# Counting anion–anion bonds: the generalised 8−N rule

## Premises

In a compound $C_mX_n$, each atom C brings $e_C$ valence electrons and retains $c$ of them, while each X brings $e_X$. Assume that the cations hand over the rest and play no other part. The number of electrons per X atom is then

$$N=\frac{m e_C+n e_X-mc}{n}.$$

Give each X an s orbital at energy $-\Delta$ and three p orbitals at zero, combined into four orthonormal sp³ hybrids $|h_i\rangle$. Since $|s\rangle=\tfrac12\sum_i|h_i\rangle$, the atomic Hamiltonian $-\Delta|s\rangle\langle s|$ has all sixteen elements equal to $-\Delta/4$ in the hybrid basis.

A bond couples two hybrids on different atoms by the element $-t$. Each hybrid joins at most one bond, there are no other couplings, and the electrons are independent. Assume $t>\Delta>0$.

Define a closed shell as two electrons in every level with $E\le0$ and none above. As $\Delta\to0$ this puts a shared pair in each bond and a lone pair in each unbonded hybrid: an octet on every X.

## Two atoms, eight orbitals

Join $b$ hybrids of one atom to $b$ hybrids of a second. For $b=1$ this is a dimer. For $b=2,3,4$, let the bonds run along tetrahedral directions to periodic copies of the partner, forming a zigzag chain, a puckered layer or the diamond net. The $8\times8$ Hamiltonian then describes the states with equal amplitudes in every cell (wavevector $\mathbf k=0$).

> **Predict.** How many of the eight levels lie above zero?

Take even ($\sigma=+1$) and odd ($\sigma=-1$) combinations of corresponding hybrids on the two atoms. The Hamiltonian splits into two $4\times4$ blocks,

$$H_\sigma=-\Delta|s\rangle\langle s|-\sigma tP,$$

where $P$ projects on the bonded hybrids.

First let $1\le b\le3$. Combinations whose coefficients sum to zero are orthogonal to $|s\rangle$. In each block, the bonded hybrids supply $b-1$ such levels at $-\sigma t$, and the unbonded hybrids supply $3-b$ at zero. The normalised sums of the bonded and of the unbonded hybrids remain, with the matrix

$$\begin{pmatrix}-\sigma t-\frac{b\Delta}{4}&-\frac{\Delta}{4}\sqrt{b(4-b)}\\[1mm]-\frac{\Delta}{4}\sqrt{b(4-b)}&-\frac{(4-b)\Delta}{4}\end{pmatrix}.$$

Its trace is $-(\Delta+\sigma t)$ and its determinant is $\sigma t\Delta(4-b)/4$, so

$$E=-\frac{\Delta+\sigma t}{2}\pm\frac12\sqrt{(\Delta+\sigma t)^2-\sigma t\Delta(4-b)}.$$

> **Predict.** Use the trace and determinant to find the signs of these roots.

For $\sigma=+1$ the determinant is positive and the trace negative, so both roots are negative. For $\sigma=-1$ the determinant is negative, so one root is positive. Together with the $b-1$ levels at $+t$, that makes **$b$ levels above zero**.

The end cases agree. For $b=0$ all levels lie at $-\Delta$ or zero. For $b=4$ each block has a single level at $-\sigma t-\Delta$ and a triple level at $-\sigma t$; the four odd levels are positive because $t>\Delta$.

A closed shell therefore fills $8-b$ levels with $2(8-b)$ electrons, giving $N=8-b$. With the assumed model parameters $\Delta$ = 3 eV and $t$ = 4 eV, the eight-orbital model gives:

| $b$ | Highest filled (eV) | Lowest empty (eV) | Filled levels, equal to $N$ |
|---|---|---|---|
| 1 | 0 | 3.54 | 7 |
| 2 | 0 | 3.00 | 6 |
| 3 | -0.46 | 2.30 | 5 |
| 4 | -4.00 | 1.00 | 4 |

## Any net

> **Predict.** Does the count survive for $M$ atoms joined by $B$ bonds in an arbitrary pattern?

The bond terms alone give $B$ levels at $-t$, $4M-2B$ at zero and $B$ at $+t$. The atomic terms form a Hermitian matrix with eigenvalues $-\Delta$ and zero. By Weyl's inequality, adding it lowers each ordered level by an amount between zero and $\Delta$.

Thus $4M-B$ levels stay at or below zero, and $B$ stay at or above $t-\Delta>0$. A closed shell requires $MN=2(4M-B)$. Each bond has two ends, so the mean number of bonds per atom is $b=2B/M$, and

$$\boxed{b=8-N=8-\frac{m e_C+n e_X-mc}{n}}$$

This is the two-atom result, now valid for any closed-shell net under the stated premises, with $b$ a mean that may be fractional.

Compared with Weyl's bound $t-\Delta$, the lowest empty level of the eight-orbital model lies higher for $b=1,2,3$ and exactly on the bound for $b=4$. The plot follows these levels as $\Delta$ grows at fixed $t$ = 4 eV: all start at $t$, and they fall faster the more bonds an atom has. Only the level for $b=4$ reaches zero at $\Delta=t$, which shows why a count valid for every net needs $t>\Delta$.

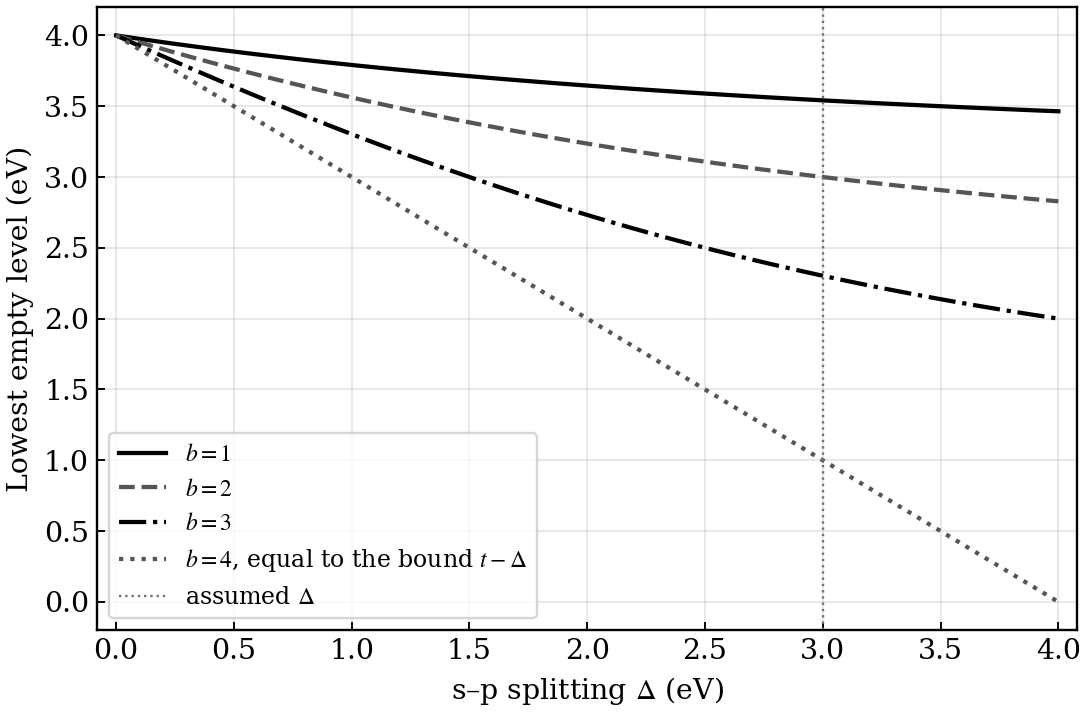

## NaTl and the silicides

> **Predict.** Find $b$ for NaTl, taking $e_C=1$, $e_X=3$ and $c=0$.

Here $N=4$ and $b=4$. No atom can exceed four bonds, so every Tl has four, as in a diamond net. The two-atom cell holds eight electrons: two at $-t-\Delta$ and six at $-t$ for $\mathbf k=0$.

With no unbonded hybrids, Weyl's inequality puts all filled levels of the net at or below $-t$ and all empty ones at or above $t-\Delta$. The two-atom solution reaches both bounds, so the model's band gap is $2t-\Delta$ = 5.00 eV.

> **Predict.** Repeat the count for silicon ($e_X=4$) combined with Mg or Ca ($e_C=2$, $c=0$).

| Formula | $N$ | $b$ | An arrangement meeting the count |
|---|---|---|---|
| Mg₂Si | 8 | 0 | isolated atoms |
| Ca₅Si₃ | 22/3 | 2/3 | one dimer per isolated atom |
| CaSi | 6 | 2 | chains |
| CaSi₂ | 5 | 3 | layers |
| Si | 4 | 4 | diamond framework |

> **Predict.** Does $b=3$ force a layer?

It does not. An $X_4$ tetrahedron has six bonds, hence $16-6=10$ filled levels and $N=5$, like the layer. With the assumed parameters its tenth level lies at -0.46 eV and its eleventh at 2.90 eV. Likewise, rings and chains share $b=2$. The electron count fixes the mean number of bonds and leaves open the choice among nets with that mean.